## Polarisation by a subwavelength metal wire grid

### Problem

Unpolarised light of vacuum wavelength $\lambda=$ 365 nm falls at normal incidence on a free-standing grid of parallel metal lines. The lines have thickness $d=$ 100 nm along the propagation direction $z$, repeat along $x$, and fill a fraction $f=$ 0.4 of each period. The grooves and the regions on both sides are vacuum, with $\varepsilon_g=$ 1.

The metal is a model metal with relative permittivity $\varepsilon_a=-u+iv$, with assumed values $u=$ 20 and $v=$ 4. All media are nonmagnetic and have local permittivities. The pitch tends to zero at fixed $f$ and $d$, so that it is small compared with both the wavelength and the penetration depth in the metal. In this limit the grid is treated as a homogeneous anisotropic layer.

TE denotes the electric field along the lines ($y$), and TM the electric field across them ($x$). The degree of polarisation is signed:

$$P=\frac{T_{TE}-T_{TM}}{T_{TE}+T_{TM}} .$$

1. Find the two effective permittivities and the imaginary indices $\kappa_{TE}$ and $\kappa_{TM}$.
2. Find $P$ from attenuation inside the layer, neglecting interface reflections.
3. Find $P$ with the reflections at both faces included.

### Solution

**Effective permittivities.** Fields vary as $e^{-i\omega t}$, so an absorbing medium has $\operatorname{Im}\varepsilon>0$.

For TE, $\partial_xE_y=i\omega B_z$. With $B_z$ bounded, the variation of $E_y$ across a period vanishes with the pitch. Averaging $D_y=\varepsilon_0\varepsilon E_y$ over a period at uniform $E_y$ gives

$$\varepsilon_{TE}=f\varepsilon_a+(1-f)\varepsilon_g .$$

For TM, $\nabla\cdot\mathbf D=0$ gives $\partial_xD_x=-\partial_zD_z$. With the right side bounded, $D_x$ becomes uniform across a period. Averaging $E_x=D_x/(\varepsilon_0\varepsilon)$ gives

$$\frac1{\varepsilon_{TM}}=\frac f{\varepsilon_a}+\frac{1-f}{\varepsilon_g}.$$

The period average of Maxwell's curl equations removes the $x$ derivatives of the periodic fields. What remains is a plane wave along $z$ with index $n=\sqrt{\varepsilon}=n'+i\kappa$ for each polarisation, on the branch $\kappa>0$. From $n'^2-\kappa^2=\operatorname{Re}\varepsilon$ and $n'^2+\kappa^2=|\varepsilon|$,

$$\kappa=\sqrt{\frac{|\varepsilon|-\operatorname{Re}\varepsilon}{2}} .$$

| Quantity | TE | TM |
|---|---|---|
| Re ε | −7.40 | 1.72 |
| Im ε | 1.60 | 0.0114 |
| κ | 2.74 | 0.00434 |

**Attenuation inside the layer.** The forward wave varies as $e^{ink_0z}$, with $k_0=2\pi/\lambda=$ 0.0172 nm$^{-1}$. Its squared amplitude falls over the thickness by the factor

$$T^{(0)}=e^{-2k_0d\kappa}.$$

Unpolarised light carries equal power in TE and TM. Neglecting reflections means setting the transmittances equal to these factors. Multiplying numerator and denominator of $P$ by $e^{k_0d(\kappa_{TE}+\kappa_{TM})}$ then gives

$$P^{(0)}=\frac{e^{k_0d(\kappa_{TM}-\kappa_{TE})}-e^{-k_0d(\kappa_{TM}-\kappa_{TE})}}{e^{k_0d(\kappa_{TM}-\kappa_{TE})}+e^{-k_0d(\kappa_{TM}-\kappa_{TE})}}=\tanh\!\left[k_0d(\kappa_{TM}-\kappa_{TE})\right].$$

The product of 0.0172 nm$^{-1}$ and 100 nm is the pure number $k_0d=$ 1.72. The argument of the hyperbolic tangent is therefore −4.70, and

$P^{(0)}=$ −0.999835.

The negative sign means that the transmitted light is mainly TM, with its electric field across the lines.

**Reflections included.** Let the incident field have unit amplitude at $z=0$, and let $r$ and $t$ be the reflected and transmitted amplitudes at $z=0$ and $z=d$. At normal incidence the tangential electric field $E$ and its derivative $\partial_zE$ are continuous at both faces. Matching at $z=d$ fixes the field in the layer:

$$E(z)=t\left[\cos nk_0(z-d)+\frac in\sin nk_0(z-d)\right].$$

With $\delta=nk_0d$, matching at $z=0$ gives

$$1+r=t\left(\cos\delta-\frac in\sin\delta\right),\qquad 1-r=t\left(\cos\delta-in\sin\delta\right).$$

Adding the two equations eliminates $r$:

$$t=\left[\cos\delta-\frac i2\left(n+\frac1n\right)\sin\delta\right]^{-1},\qquad T=|t|^2 .$$

The last equality holds because the media on both sides are the same.

Matching at both faces turns the TE attenuation factor $T^{(0)}$ into the transmittance $T$, and both are plotted against the thickness $d$, together with the TM attenuation factor, for $\lambda=$ 365 nm, $f=$ 0.4, $\varepsilon_g=$ 1, $u=$ 20 and $v=$ 4. The TE curves fall steeply with thickness, while the TM factor stays close to 1. With reflections included, the TE curve lies above the one from attenuation alone, but the gap is small compared with the separation from TM in the thicker layers.

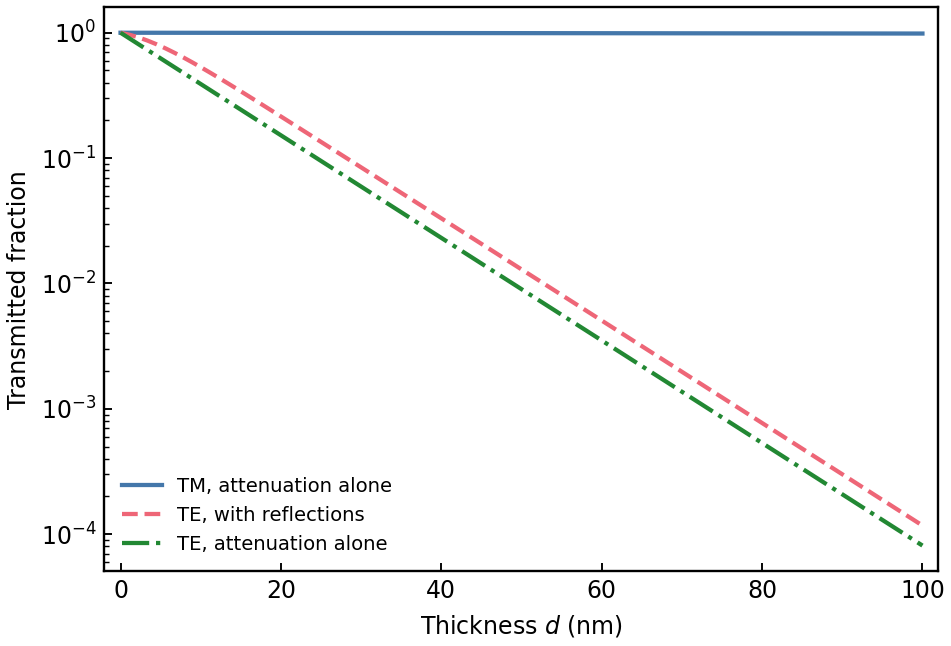

| Quantity | TE | TM |
|---|---|---|
| Attenuation factor $T^{(0)}$ | 8.11 × 10⁻⁵ | 0.985 |
| Transmittance $T$ | 1.17 × 10⁻⁴ | 0.944 |
| Ratio $T/T^{(0)}$ | 1.44 | 0.958 |

Write $S=T/T^{(0)}$ for the last row. Substitution in the definition of $P$ gives

$$P=\tanh\!\left[k_0d(\kappa_{TM}-\kappa_{TE})+\frac12\ln\frac{S_{TE}}{S_{TM}}\right].$$

The interfaces thus add a term to the argument, here 0.206. The result is

$P=$ −0.999752.

The TE share of the transmitted power is $(1+P)/2$. It is 0.00823 % from attenuation alone and 0.0124 % with reflections. The reflections therefore raise the TE share by a factor of 1.51, while the model grid still transmits mainly TM light.